# Threshold and nucleation barrier of Mg-rich pyramidal inversion domains

An inversion domain is a region of a wurtzite crystal in which the polar axis is reversed. We consider a pyramidal domain enclosed in a Mg-doped nitride, with a Mg-rich layer on its base. Its free energy is a balance between the gain from moving dissolved Mg into that layer and the cost of the boundaries and edges. From this balance we derive the doping threshold for growth, the critical size and the nucleation barrier, and then apply them to a model of Al$_{0.1}$Ga$_{0.9}$N:Mg.

## 1. Premises

The results hold under the following premises.

1. **Shape.** The domain is a regular hexagonal pyramid with its base perpendicular to the polar axis. Each of the six side facets makes a fixed angle $\theta$ with the base, with $0<\theta<\pi/2$. The base-edge length $a$ is the single size variable and is treated as continuous.
2. **Reservoir.** The surrounding crystal has a uniform temperature $T$ and a fixed Mg chemical potential $\mu$, which the domain does not deplete. The chemical potentials of the host elements are fixed too.
3. **Mg content.** The base holds $s>0$ excess Mg atoms per unit area. The facets and edges hold no excess Mg.
4. **Boundaries.** The base and the facets have free energies per unit area that are independent of size.
5. **Edges.** The six base edges cost $\varepsilon_b>0$ per unit length, and the six sloping edges cost $\varepsilon_s>0$ per unit length. The corners are assigned no energy.
6. **No volume term.** The inverted interior has the same composition and bulk free-energy density as the matrix. The model contains no elastic or electrostatic energy.
7. **Dilute solution.** Dissolved Mg forms an ideal dilute solution of one electrically neutral species, with concentration $N$.

At fixed temperature and chemical potentials, the work needed to form a domain is the change in grand potential. We call it $W$ and set $W=0$ for the crystal without a domain. A change that lowers $W$ is thermodynamically favoured.

## 2. Geometry of the pyramid

The base consists of six equilateral triangles of side $a$. The distance from its centre to the middle of an edge is $r=\sqrt3\,a/2$, so the base area is

$$A=6\cdot\frac12\,a\,r=\frac{3\sqrt3}{2}\,a^2. \tag{1}$$

A vertical cut through the apex and the middle of a base edge gives a right triangle with horizontal side $r$ and base angle $\theta$. The pyramid therefore has height $H=r\tan\theta$, and each facet has slant height $r/\cos\theta$. The six facets together have the area

$$A_s=6\cdot\frac12\,a\,\frac{r}{\cos\theta}=\frac{A}{\cos\theta}. \tag{2}$$

Each corner of the base lies at distance $a$ from the centre. By Pythagoras' theorem, a sloping edge has the length

$$\ell=\sqrt{a^2+H^2}=a\sqrt{1+\tfrac34\tan^2\theta}. \tag{3}$$

Both areas thus scale as $a^2$, and both kinds of edge scale as $a$.

## 3. Work of formation

Let $f_b$ be the excess free energy per unit area of the base, with the exchange of host atoms with their reservoirs already included. The base takes $n=sA$ Mg atoms from the solution, and each removal lowers the free energy of the solution by $\mu$. The base therefore contributes $(f_b-s\mu)A$ to $W$.

Choose a reference chemical potential $\mu_{\rm ref}$ for Mg and define

$$\Delta\mu=\mu-\mu_{\rm ref},\qquad \gamma_b=f_b-s\mu_{\rm ref}.$$

Here $\Delta\mu$ is the gain per Mg atom, counted positive when the solution lies above the reference, and $\gamma_b$ is the base energy. The base contribution becomes $(\gamma_b-s\Delta\mu)A$. The reference cancels in this combination, provided that $\gamma_b$ and $\Delta\mu$ are quoted against the same $\mu_{\rm ref}$.

Adding the facets, with energy $\gamma_s$ per unit area, and the twelve edges gives

$$W=(\gamma_b-s\Delta\mu)A+\gamma_sA_s+6a\,\varepsilon_b+6\ell\,\varepsilon_s. \tag{4}$$

By Eq. (2), the first two terms are both proportional to $A$. They combine into $-GA$, where

$$\boxed{G=s\,\Delta\mu-\gamma_b-\frac{\gamma_s}{\cos\theta}} \tag{5}$$

is the net gain per unit base area. The factor $1/\cos\theta$ is the facet area that must be created for each unit of base area.

By Eq. (3), the last two terms are both proportional to $a$. They combine into $6ea$, where

$$e=\varepsilon_b+\varepsilon_s\sqrt{1+\tfrac34\tan^2\theta} \tag{6}$$

is the effective edge energy per unit base-edge length. It is positive by premise 5. With Eq. (1), the work of formation is

$$W(a)=6ea-\frac{3\sqrt3}{2}\,G\,a^2. \tag{7}$$

## 4. The growth condition

The slope of Eq. (7) is

$$\frac{dW}{da}=6e-3\sqrt3\,G\,a. \tag{8}$$

If $G\le0$, the slope is positive at every size, and a domain of any size lowers $W$ by shrinking. If $G>0$, the slope is positive for small $a$ and negative for large $a$. Growth therefore requires

$$G>0,\qquad\text{that is,}\qquad \Delta\mu>\frac{\Gamma}{s},\qquad \Gamma\equiv\gamma_b+\frac{\gamma_s}{\cos\theta}. \tag{9}$$

The quantity $\Gamma$ is the total boundary cost per unit base area. The edge energy does not enter this threshold, because the edge term grows more slowly with size than the area term.

## 5. Critical size and barrier

For $G>0$, setting Eq. (8) to zero gives the critical edge length

$$a^*=\frac{2e}{\sqrt3\,G}. \tag{10}$$

The second derivative, $-3\sqrt3\,G$, is negative, so this point is a maximum. Smaller domains lower $W$ by shrinking, and larger ones lower it by growing.

At $a^*$ the edge term of Eq. (7) is $4\sqrt3\,e^2/G$, and the area term is $-2\sqrt3\,e^2/G$. Their sum is the nucleation barrier:

$$\boxed{W^*=\frac{2\sqrt3\,e^2}{G}} \tag{11}$$

The barrier diverges as $G$ approaches zero from above. Equations (10) and (11) turn Eq. (7) into

$$W(a)=W^*\left[2\,\frac{a}{a^*}-\left(\frac{a}{a^*}\right)^2\right].$$

A domain with $a^*<a<2a^*$ is thus favoured to grow although its work of formation is still positive. Beyond $2a^*$ the crystal with the domain has a lower grand potential than the crystal without it.

The number of Mg atoms on the critical base follows from Eqs. (1) and (10):

$$n^*=s\,\frac{3\sqrt3}{2}\,a^{*2}=\frac{2\sqrt3\,s\,e^2}{G^2}=\frac{sW^*}{G}. \tag{12}$$

## 6. Dependence on doping

By premise 7, $\mu$ equals $k_BT\ln N$ plus a term independent of $N$, where $k_B$ is Boltzmann's constant. Let $N_0$ be the concentration at which $\mu=\mu_{\rm ref}$, at the given temperature and host chemical potentials. Then

$$\Delta\mu=k_BT\ln\frac{N}{N_0}.$$

Setting $G=0$ gives the threshold concentration

$$N_{\rm th}=N_0\exp\left(\frac{\Gamma}{s\,k_BT}\right). \tag{13}$$

Substituting $\Gamma=s\,k_BT\ln(N_{\rm th}/N_0)$ into Eqs. (5) and (11) gives, for $N>N_{\rm th}$,

$$G=s\,k_BT\ln\frac{N}{N_{\rm th}},\qquad W^*=\frac{2\sqrt3\,e^2}{s\,k_BT\ln(N/N_{\rm th})}. \tag{14}$$

Since $\partial G/\partial\Delta\mu=s$, differentiating Eq. (11) yields $\partial W^*/\partial\Delta\mu=-sW^*/G=-n^*$. The Boltzmann factor of the critical domain, $P=\exp(-W^*/k_BT)$, therefore obeys

$$\left(\frac{\partial\ln P}{\partial\ln N}\right)_T=n^*. \tag{15}$$

A small fractional increase in doping raises $P$ by $n^*$ times that fraction.

To express a limit on the barrier as a limit on doping, define the onset concentration $N_B$ by $W^*=Bk_BT$, with $B$ a chosen positive number. Solving Eq. (14) for the concentration gives

$$N_B=N_{\rm th}\exp\left[\frac{2\sqrt3\,e^2}{B\,s\,(k_BT)^2}\right]. \tag{16}$$

The exponent is positive, so $N_B>N_{\rm th}$. Between these two concentrations, large domains are favoured to grow, but the barrier to forming one exceeds $Bk_BT$.

## 7. Altered interface energies

Let the base and facet energies change by $\delta\gamma_b$ and $\delta\gamma_s$, while $s$, $\theta$, $e$, $N_0$ and $T$ stay fixed. The boundary cost changes by

$$\delta\Gamma=\delta\gamma_b+\frac{\delta\gamma_s}{\cos\theta}.$$

Mark the altered quantities with a prime. At the same doping, $G'=G-\delta\Gamma$, and Eqs. (11), (13) and (16) give

$$\frac{N'_{\rm th}}{N_{\rm th}}=\frac{N'_B}{N_B}=\exp\left(\frac{\delta\Gamma}{s\,k_BT}\right),\qquad \frac{W^{*\prime}}{W^*}=\frac{G}{G-\delta\Gamma}. \tag{17}$$

The barrier ratio requires both $G$ and $G'$ to be positive. A positive $\delta\Gamma$ raises the threshold and the barrier, and a negative one lowers both. If $\delta\Gamma\ge G$, the growth condition fails at that doping.

## 8. Numerical illustration: a model of Al$_{0.1}$Ga$_{0.9}$N:Mg

Take a layer at $T$ = 1300 K with a dissolved Mg concentration of 5 × 10¹⁹ cm⁻³. We treat the alloy as a homogeneous medium that differs from a reference nitride in its two interface energies. All the following parameters are assumed, so the results belong to the model and are not properties of the real alloy.

| Assumed parameter | Value |
|---|---|
| Mg areal density $s$ | 15 nm⁻² |
| Facet angle $\theta$ | 50° |
| Concentration $N_0$ | 10¹⁸ cm⁻³ |
| Base-edge energy $\varepsilon_b$ | 0.8 eV/nm |
| Sloping-edge energy $\varepsilon_s$ | 0.4 eV/nm |
| Base energy $\gamma_b$, reference | 2.5 eV/nm² |
| Base energy $\gamma_b$, alloy | 2.7 eV/nm² |
| Facet energy $\gamma_s$, reference | 1.5 eV/nm² |
| Facet energy $\gamma_s$, alloy | 1.7 eV/nm² |
| Onset criterion $B$ | 40 |

Both cases share $k_BT$ = 0.112 eV and $\Delta\mu$ = 0.438 eV, so the gain $s\Delta\mu$ is 6.57 eV/nm². Equation (6) gives $e$ = 1.37 eV/nm. The remaining results are:

| Quantity | Equation | Reference | Model alloy |
|---|---|---|---|
| $\Gamma$ (eV/nm²) | (9) | 4.83 | 5.34 |
| $G$ (eV/nm²) | (5) | 1.74 | 1.23 |
| $N_{\rm th}$ (cm⁻³) | (13) | 1.78 × 10¹⁹ | 2.41 × 10¹⁹ |
| $a^*$ (nm) | (10) | 0.912 | 1.29 |
| $n^*$ | (12) | 32 | 65 |
| $W^*$ (eV) | (11) | 3.76 | 5.33 |
| $W^*/k_BT$ | (11) | 33.6 | 47.6 |
| $N_B$ (cm⁻³) | (16) | 4.24 × 10¹⁹ | 5.74 × 10¹⁹ |

The altered interfaces add $\delta\Gamma$ = 0.511 eV/nm² to the boundary cost, an increase of 11 %. Because $G$ is the difference between the gain and this cost, it falls by the larger fraction of 29 %. By Eq. (17), the threshold and onset concentrations rise by a factor of 1.36, and the barrier rises by a factor of 1.42. The Boltzmann factor of the critical domain is multiplied by 8.6 × 10⁻⁷.

At the chosen doping, $G$ is positive in both cases, so domains larger than the critical size are favoured to grow in both. The reference lies above its onset concentration, with a barrier below $Bk_BT$. The model alloy lies between its threshold and its onset concentration, and its barrier stays above $Bk_BT$ until the dissolved Mg concentration reaches 5.74 × 10¹⁹ cm⁻³.

Both barriers fall with doping, steeply at first and then more slowly, in the plot of $W^*/k_BT$ from Eq. (14) against $N$ at $T$ = 1300 K with the assumed parameters of the table. On the logarithmic concentration axis, the curve of the model alloy is that of the reference shifted to higher doping by the factor 1.36. Each curve crosses the level $B$ = 40 at its onset concentration $N_B$.

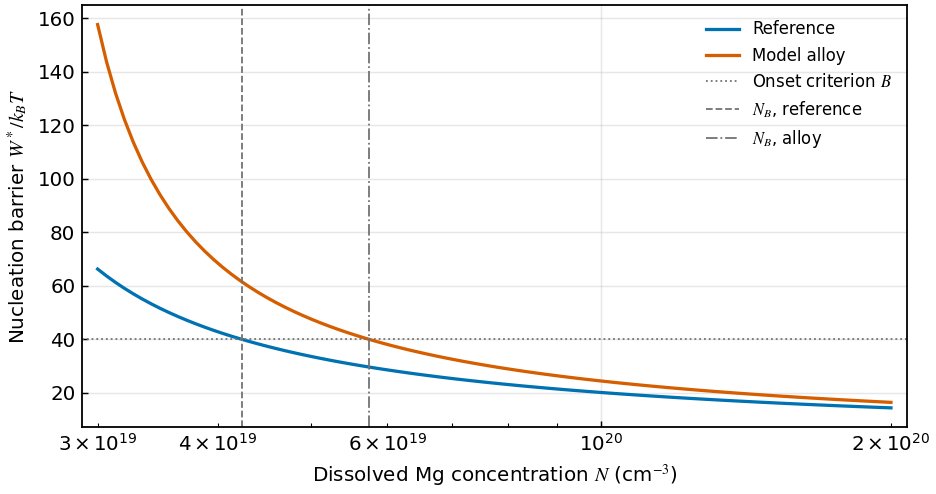

